\section*{Displacements per atom from the NRT damage profile, and the inverse problem}

\subsection*{Statement}

Ions enter a target of uniform atomic density $N$ that fills the depths $x>0$. The damage energy $T$ of a primary recoil is the part of its energy that its cascade does not lose to electrons. For a displacement threshold $E_d$, the Norgett--Robinson--Torrens (NRT) model assigns to the recoil the number of displacements
\begin{equation}\label{nrt}
n(T)=\begin{cases}
0, & T<E_d,\\
1, & E_d\le T<\frac52E_d,\\
\frac45\,\dfrac{T}{2E_d}, & T\ge\frac52E_d .
\end{cases}
\end{equation}
Let $F_D(x)$ be the mean damage energy deposited per ion and unit depth. The premises are: (i) every recoil contributing to $F_D$ lies on the linear branch of \eqref{nrt}; (ii) the displacements of a cascade are distributed in depth like its damage energy; (iii) cascades add independently in an unchanged target. A fluence $\Phi$ then gives the displacements per atom (dpa)
\begin{equation}\label{dpa}
d(x)=\frac25\,\frac{\Phi F_D(x)}{N E_d}.
\end{equation}

\paragraph{Inversion.} Take $F_D$ to be a Gaussian cut off at the surface, with peak depth $a$, width $\sigma$ and total deposited damage energy $\nu$ per ion:
\begin{equation}\label{profile}
F_D(x)=\frac{\nu\,e^{-(x-a)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma P},\qquad
P=\frac12\left[1+\mathrm{erf}\frac{z}{\sqrt2}\right],\qquad z=\frac a\sigma .
\end{equation}
From the dpa values $d_1,d_2,d_3$ at depths $x_2-h$, $x_2$, $x_2+h$ form
\begin{equation}\label{bc}
b=\frac12\ln\frac{d_3}{d_1},\qquad c=\ln\frac{d_2^2}{d_1d_3},\qquad q=\frac bc .
\end{equation}
If $c>0$, the parameters are
\begin{equation}\label{inv}
a=x_2+hq,\qquad \sigma=\frac{h}{\sqrt c},\qquad E_d=\frac25\,\frac{\Phi\nu}{NJ},
\end{equation}
where $J=\int_0^\infty d(x)\,\mathrm{d}x=\sqrt{2\pi}\,\sigma P\,d_{\max}$ and $d_{\max}=d_2\,e^{b^2/2c}$.

\paragraph{Errors.} Let each $d_i$ have the relative standard error $\epsilon$, and let $\Phi$ and $\nu$ have $\epsilon_\Phi$ and $\epsilon_\nu$, all five errors being independent. The depths and $N$ are held fixed. To first order the standard errors of the parameters are
\begin{equation}\label{errshape}
s_a=\frac{h\epsilon}{c}\sqrt{6q^2+\tfrac12},\qquad
\frac{s_\sigma}{\sigma}=\frac{\sqrt6\,\epsilon}{2c},
\end{equation}
\begin{equation}\label{errE}
\left(\frac{s_E}{E_d}\right)^2=\epsilon_\Phi^2+\epsilon_\nu^2+\epsilon^2\,(w_1^2+w_2^2+w_3^2).
\end{equation}
The weights are
\begin{equation}\label{weights}
w_1=\frac{m_2-m_1}{2},\qquad w_2=1-m_2,\qquad w_3=\frac{m_2+m_1}{2},
\end{equation}
with
\begin{equation}\label{moments}
m_1=q+\frac{\lambda}{\sqrt c},\qquad
m_2=q^2+\frac{2q\lambda}{\sqrt c}+\frac{1-z\lambda}{c},\qquad
\lambda=\frac{e^{-z^2/2}}{\sqrt{2\pi}\,P}.
\end{equation}

\subsection*{Data and inferred parameters}

The following rounded data are made for the exercise and represent $60$~keV P$^+$ implanted into germanium. The target is a model with the assumed density $N=4.4 \times 10^{22}\ \mathrm{cm^{-3}}$, so the inferred values belong to that model. The fluence is $\Phi=10^{13}\ \mathrm{cm^{-2}}$ with $\epsilon_\Phi=2\,\%$, and the damage energy per ion is $\nu=36$~keV with $\epsilon_\nu=5\,\%$. The dpa values have $\epsilon=3\,\%$:
\begin{center}
\begin{tabular}{lccc}
depth (nm) & $10$ & $40$ & $70$\\
dpa & $0.0196$ & $0.0256$ & $0.0106$
\end{tabular}
\end{center}
The unknowns are $a$, $\sigma$ and $E_d$.

Equation \eqref{bc} gives $b=-0.307$, $c=1.15$ and $q=-0.268$. Hence $P=0.873$, $d_{\max}=0.0267$ and $J=1.63$~nm, which corresponds to $NJ/\Phi=719$ displacements per ion. The weights are $w_1=0.316$, $w_2=0.413$ and $w_3=0.271$. Equations \eqref{inv}--\eqref{errE} yield
\begin{equation}
\begin{aligned}
a&=(32.0\pm 0.8)\ \mathrm{nm},\\
\sigma&=(28.0\pm 0.9)\ \mathrm{nm},\\
E_d&=(20.0\pm 1.1)\ \mathrm{eV}.
\end{aligned}
\end{equation}
The relative error of $E_d$ is $5.7\,\%$, to which the three dpa values contribute $1.8\,\%$ in quadrature. The error of $\nu$ supplies more than half of the variance.

The plot below shows the inferred profile $d(x)=d_{\max}\,e^{-(x-a)^2/2\sigma^2}$ through the three data, between curves one first-order standard error above and below it for $\epsilon=3\,\%$. The peak lies between the first two data, and the surface cuts the Gaussian off at $52\,\%$ of its height. The area under the profile for $x>0$ is $J$, which fixes $E_d$ through \eqref{inv}.

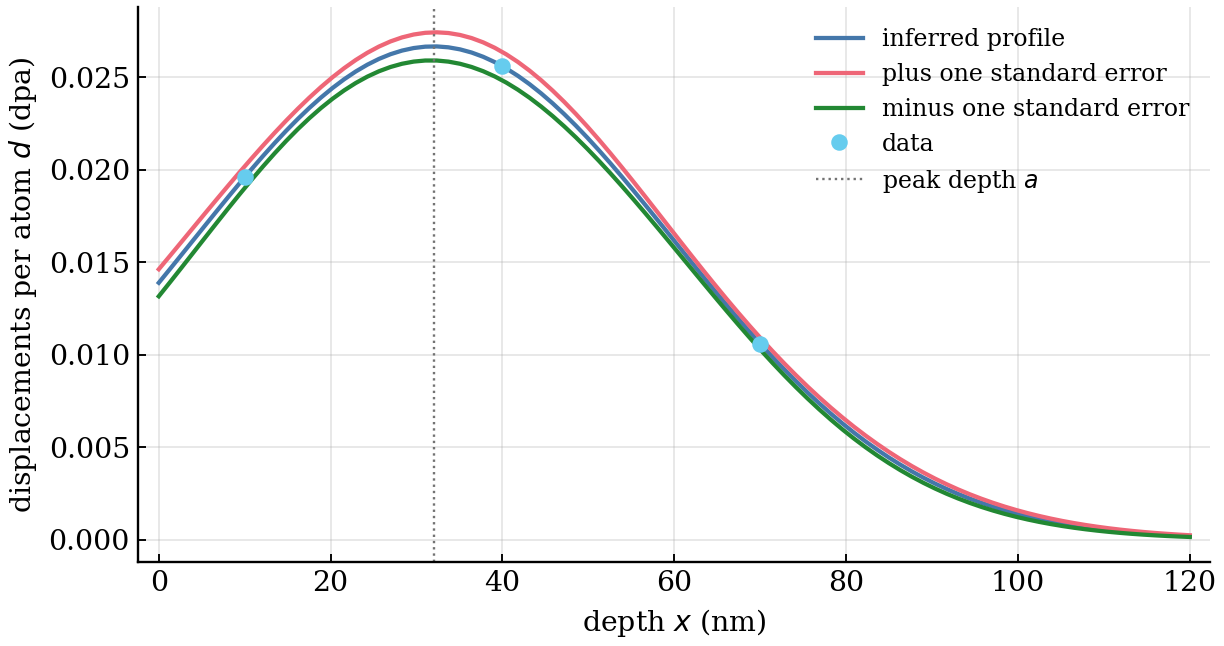

\subsection*{Proof}

\paragraph{The dpa profile.} By (i), a recoil produces $2T/(5E_d)$ displacements. This is linear in $T$, so the sum over recoils depends on their spectrum through the total damage energy alone. An area $S$ receives $\Phi S$ ions, which by (iii) deposit $\Phi SF_D\,\mathrm{d}x$ in a slab of thickness $\mathrm{d}x$. By (ii), the slab contains $2\Phi SF_D\,\mathrm{d}x/(5E_d)$ displacements. Division by its $NS\,\mathrm{d}x$ atoms gives \eqref{dpa}.

\paragraph{The inversion.} Put $u=(x-x_2)/h$ and $y_i=\ln d_i$. By \eqref{dpa} and \eqref{profile}, $\ln d$ is quadratic in $u$, and the unique quadratic through the three data is
\begin{equation}\label{parabola}
\ln d=y_2+bu-\frac c2u^2=y_2+\frac{b^2}{2c}-\frac c2(u-q)^2 .
\end{equation}
Comparison with \eqref{profile} gives $a$, $\sigma$ and $d_{\max}$. With $t=(x-a)/\sigma$, the target occupies $t>-z$, and $\int_{-z}^\infty e^{-t^2/2}\,\mathrm{d}t=\sqrt{2\pi}\,P$. This gives $J$ and confirms $\int_0^\infty F_D\,\mathrm{d}x=\nu$. Integrating \eqref{dpa} gives $J=2\Phi\nu/(5NE_d)$, which completes \eqref{inv}. Since $\nu$ and $E_d$ enter $d(x)$ through their ratio, dpa values at further depths could not replace the separate datum $\nu$.

\paragraph{The errors.} From \eqref{bc}, $\delta b=(\delta y_3-\delta y_1)/2$ and $\delta c=2\delta y_2-\delta y_1-\delta y_3$, where $\delta y_i=\delta d_i/d_i$. Therefore
\begin{equation}\label{var}
\begin{aligned}
\delta a&=\frac hc\left[(q-\tfrac12)\,\delta y_1-2q\,\delta y_2+(q+\tfrac12)\,\delta y_3\right],\\
\frac{\delta\sigma}{\sigma}&=\frac{\delta y_1-2\delta y_2+\delta y_3}{2c}.
\end{aligned}
\end{equation}
Adding the variances of the independent terms gives \eqref{errshape}.

In Lagrange form, the variation of \eqref{parabola} is
\begin{equation}
\delta\ln d=\frac{u(u-1)}{2}\,\delta y_1+(1-u^2)\,\delta y_2+\frac{u(u+1)}{2}\,\delta y_3 .
\end{equation}
The ratio $\delta J/J$ is the average of this expression over $x>0$ with the weight $d(x)/J$. It equals $\sum_iw_i\,\delta y_i$, with the weights \eqref{weights} and $m_k=\langle u^k\rangle$. Direct integration gives $\langle t\rangle=\lambda$, and integration by parts gives $\langle t^2\rangle=1-z\lambda$. Substituting $u=q+t/\sqrt c$ yields \eqref{moments}. Then, by \eqref{inv},
\begin{equation}\label{varE}
\frac{\delta E_d}{E_d}=\frac{\delta\Phi}{\Phi}+\frac{\delta\nu}{\nu}-\sum_{i=1}^3w_i\,\delta y_i ,
\end{equation}
whose variance is \eqref{errE}.

The coefficients in each line of \eqref{var} sum to zero, whereas the $w_i$ sum to one. A calibration error common to the three dpa values thus leaves $a$ and $\sigma$ unchanged and passes in full, with opposite sign, into the relative error of $E_d$.